# Free acidity of a nickel sulfate–sulfuric acid bath

## Problem

A plating bath is made up with sulfuric acid at the analytical concentration $A$ = 0.05 mol/L and nickel sulfate at $C$ = 1 mol/L. Treat it as a model solution with these premises:

1. The bath is well mixed and at equilibrium. Nickel sulfate dissociates completely, and so does the first proton of sulfuric acid.
2. The solute species are $\mathrm{Ni^{2+}}$, $\mathrm{H^+}$, $\mathrm{HSO_4^-}$ and $\mathrm{SO_4^{2-}}$. Ion pairs, hydroxo complexes and the self-ionisation of water are left out.
3. Bisulfate dissociates as $\mathrm{HSO_4^- \rightleftharpoons H^+ + SO_4^{2-}}$ with the concentration constant
$$K_2=\frac{[\mathrm{H^+}][\mathrm{SO_4^{2-}}]}{[\mathrm{HSO_4^-}]},$$
which is independent of composition and has the assumed value $K_2$ = 0.01 mol/L.

The free acidity is $h=[\mathrm{H^+}]$. Define $\mathrm{pH}_c=-\log_{10}(h/c^\circ)$ on the concentration scale, with $c^\circ$ = 1 mol/L. All numerical results are those of this model.

**(a)** Derive $h$ as a function of $A$, $C$ and $K_2$.

**(b)** Find the concentrations of $\mathrm{H^+}$, $\mathrm{HSO_4^-}$ and $\mathrm{SO_4^{2-}}$ in the bath, and its $\mathrm{pH}_c$.

**(c)** Prove that adding nickel sulfate at fixed $A$ lowers $h$, and find the condition for $h<A$. Compare the bath with the same acid without salt.

**(d)** What acid concentration gives $\mathrm{pH}_c$ = 2.0 at the same $C$?

**(e)** A volume $V$ = 100 L of the original bath carries a current $I$ = 100 A for $t$ = 36000 s. Assume that the whole anode current dissolves nickel. At the cathode an assumed fraction $\eta$ = 0.95 of the current deposits nickel, and the rest evolves hydrogen. The volume stays constant. Find the final $\mathrm{pH}_c$.

## Solution

### (a) The free acidity

Start from a reference composition in which the salt and the first proton have dissociated but the bisulfate has not yet reacted. It contains $\mathrm{H^+}$ at concentration $A$, $\mathrm{HSO_4^-}$ at $A$, and $\mathrm{SO_4^{2-}}$ at $C$. Let $x$ be the net amount of bisulfate per volume that dissociates on the way to equilibrium. A negative $x$ means that sulfate takes up protons. Then

$$[\mathrm{H^+}]=A+x,\qquad [\mathrm{HSO_4^-}]=A-x,\qquad [\mathrm{SO_4^{2-}}]=C+x. \tag{1}$$

For any $x$ these expressions satisfy the balances of sulfate and of acid protons,

$$[\mathrm{HSO_4^-}]+[\mathrm{SO_4^{2-}}]=A+C,\qquad [\mathrm{H^+}]+[\mathrm{HSO_4^-}]=2\cdot A. \tag{2}$$

With $[\mathrm{Ni^{2+}}]=C$ they also satisfy electroneutrality, since the positive and the negative charge concentrations both equal $A+2\cdot C+x$.

Inserting (1) into the law of mass action gives

$$(A+x)(C+x)=K_2(A-x),$$

or

$$x^2+(A+C+K_2)\,x+A(C-K_2)=0. \tag{3}$$

To choose the root, substitute $x=h-A$ and write $b=C+K_2-A$:

$$f(h)\equiv h^2+bh-2AK_2=0. \tag{4}$$

Equations (3) and (4) have the same discriminant,

$$D=(A+C+K_2)^2-4(C-K_2)A=b^2+8AK_2,$$

which is positive for $A>0$ and $K_2>0$. The product of the two roots of (4) is $-2AK_2<0$, so one is positive and the other negative. A concentration cannot be negative, and the larger root is therefore the physical one:

$$\boxed{h=A+x,\qquad x=\frac{-(A+C+K_2)+\sqrt{(A+C+K_2)^2-4(C-K_2)A}}{2}} \tag{5}$$

For this root the sulfate balance and mass action give $[\mathrm{HSO_4^-}]=(A+C)h/(h+K_2)$ and $[\mathrm{SO_4^{2-}}]=(A+C)K_2/(h+K_2)$, and both are positive.

The metal entered the derivation through its concentration and its charge. Equation (5) thus holds for copper sulfate, or any other sulfate of a divalent metal, under the same premises.

### (b) Composition of the bath

The terms of (5) are

- $A+C+K_2$ = 1.060 mol/L,
- $4(C-K_2)A$ = 0.1980 mol²/L²,
- $D$ = 0.9256 mol²/L²,
- $\sqrt D$ = 0.962081 mol/L.

Hence $x$ = -0.048959 mol/L. Its negative sign shows that sulfate from the salt binds protons released in the first dissociation step. From (1):

| Species | Expression | Concentration (mmol/L) |
|---|---|---|
| $\mathrm{H^+}$ | $A+x$ | 1.041 |
| $\mathrm{HSO_4^-}$ | $A-x$ | 98.96 |
| $\mathrm{SO_4^{2-}}$ | $C+x$ | 951.0 |

The free acidity is **$h$ = 1.04 mmol/L**, and **$\mathrm{pH}_c$ = 2.98**. Of the acid protons counted in (2), the fraction $h/(2\cdot A)$ = 1.04 % is free; the remainder is held in bisulfate.

**Check.** Here $h$ is the small difference of $A$ and $|x|$, so a form without that subtraction is a useful test. Equation (4) reads $h(h+b)=2AK_2$. For $b>0$ define

$$h_{\mathrm{est}}=\frac{2AK_2}{b}=h\left(1+\frac{h}{b}\right).$$

This estimate exceeds $h$ by the relative amount $h/b$. With $b$ = 0.960 mol/L it gives $h_{\mathrm{est}}$ = 1.042 mmol/L, which is 0.11 % above the value in the table.

### (c) Effect of the salt

Differentiate (4) with respect to $C$ at fixed $A$ and $K_2$, using $\partial b/\partial C=1$:

$$(2h+b)\frac{\partial h}{\partial C}+h=0.$$

The positive root is $h=(-b+\sqrt D)/2$, so $2h+b=\sqrt D$ and

$$\boxed{\frac{\partial h}{\partial C}=-\frac{h}{\sqrt D}<0.} \tag{6}$$

Adding nickel sulfate lowers the free acidity at every composition of the model. For the given bath the logarithmic slope is $\partial\ln h/\partial\ln C=-C/\sqrt D$ = −1.04.

To compare $h$ with $A$, evaluate the polynomial in (4) at $A$:

$$f(A)=A^2+(C+K_2-A)A-2AK_2=A(C-K_2).$$

For positive arguments $f$ is negative below its positive root and positive above it. Therefore

$$\boxed{h<A\iff C>K_2.} \tag{7}$$

At $C=K_2$ the reference composition already satisfies mass action, so $x=0$ and $h=A$. For $C<K_2$ there is net dissociation of bisulfate and $h>A$. The given bath has $C/K_2$ = 100 and meets condition (7).

Equation (5) gives the following values at $A$ = 0.05 mol/L:

| $C$ (mol/L) | $h$ (mmol/L) | $h/A$ | $\mathrm{pH}_c$ |
|---|---|---|---|
| 0 | 57.4 | 1.15 | 1.24 |
| 0.01 | 50 | 1 | 1.30 |
| 0.1 | 13.6 | 0.272 | 1.87 |
| 1 | 1.04 | 0.0208 | 2.98 |

Relative to the acid alone, the nickel sulfate of the bath **lowers $h$ by a factor of 55.2** and raises $\mathrm{pH}_c$ by 1.74. By (2), the total concentration of acid protons is the same in all four rows.

The salt concentration $C$ is varied in the plot, which shows $h/A$ from (5) on logarithmic axes for the bath's $A$ = 0.05 mol/L and for one tenth and ten times that value, all at $K_2$ = 0.01 mol/L. Every curve falls as salt is added, and all three cross $h=A$ at $C=K_2$, as (6) and (7) require. The more acid the solution contains, the more salt it takes to push $h$ well below $A$.

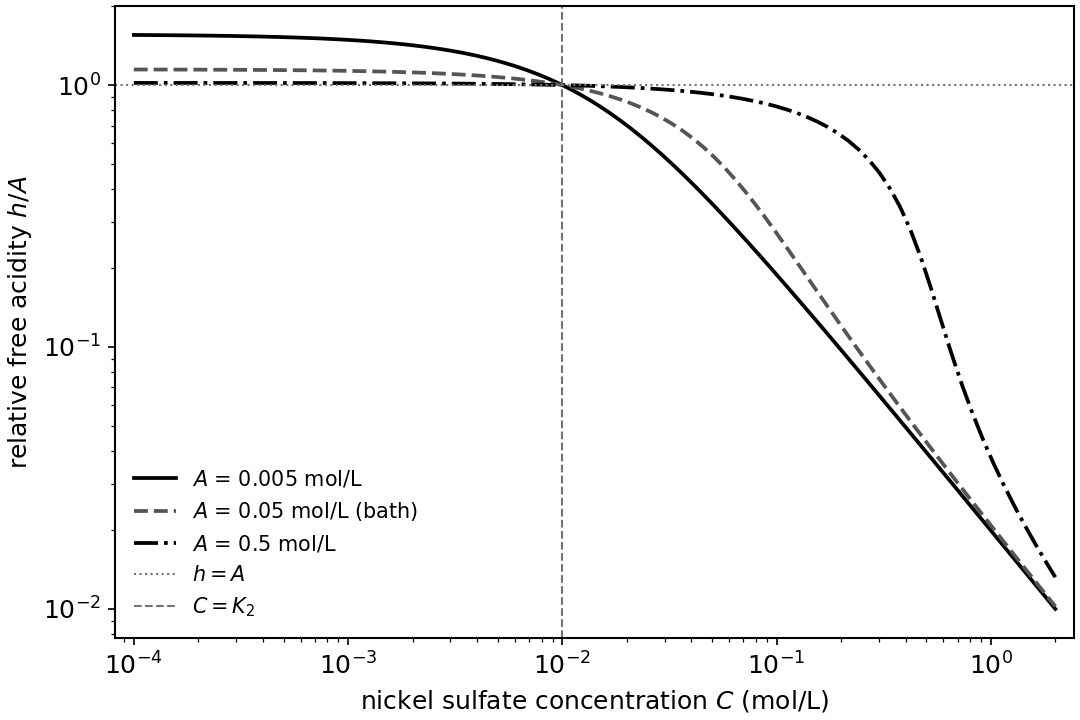

### (d) Acid needed for a set acidity

Written out, (4) is $h^2+(C+K_2)h=A(h+2K_2)$, which is linear in $A$. Solving,

$$A=\frac{h\,(h+C+K_2)}{h+2K_2}. \tag{8}$$

The target is $h=c^\circ\,10^{-\mathrm{pH}_c}$ = 0.0100 mol/L. Then $h+C+K_2$ = 1.02 mol/L and $h+2K_2$ = 0.0300 mol/L, so the required concentration is

**$A$ = 0.340 mol/L.**

This is 6.80 times the original acid concentration.

### (e) Drift during plating

The electrode reactions are

- anode: $\mathrm{Ni\to Ni^{2+}+2e^-}$,
- cathode, fraction $\eta$: $\mathrm{Ni^{2+}+2e^-\to Ni}$,
- cathode, fraction $1-\eta$: $\mathrm{2H^++2e^-\to H_2}$.

By Faraday's law, with $F$ = 96485 C/mol, the anode dissolves an amount $\tfrac{1}{2}It/F$ of nickel and the cathode deposits $\tfrac{1}{2}\eta It/F$. The nickel concentration rises by

$$\Delta=\frac{(1-\eta)\,It}{2FV}. \tag{9}$$

Hydrogen evolution removes an amount $(1-\eta)It/F$ of protons, which is $2\Delta$ per volume. No sulfate is added or removed. By the balances (2), the bath after plating is the same as one made up with

$$A'=A-\Delta,\qquad C'=C+\Delta,$$

provided that $\Delta<A$.

The charge passed is $It$ = 3.60 × 10⁶ C, so $\Delta$ = 9.33 mmol/L, which meets this condition. Then $A'$ = 0.04067 mol/L and $C'$ = 1.00933 mol/L. Equation (5) with these values gives

**$h'$ = 0.830 mmol/L and $\mathrm{pH}_c$ = 3.08.**

The cathode has consumed $2\Delta$ = 18.7 mmol/L of protons, which is 17.9 times the initial free concentration, yet $h$ has fallen by just $h-h'$ = 0.21 mmol/L. The proton balance in (2) assigns the difference to bisulfate, whose concentration drops by $2\Delta-(h-h')$ = 18.4 mmol/L. Bisulfate thus supplies 98.9 % of the protons consumed and buffers the bath, whose $\mathrm{pH}_c$ rises by 0.098.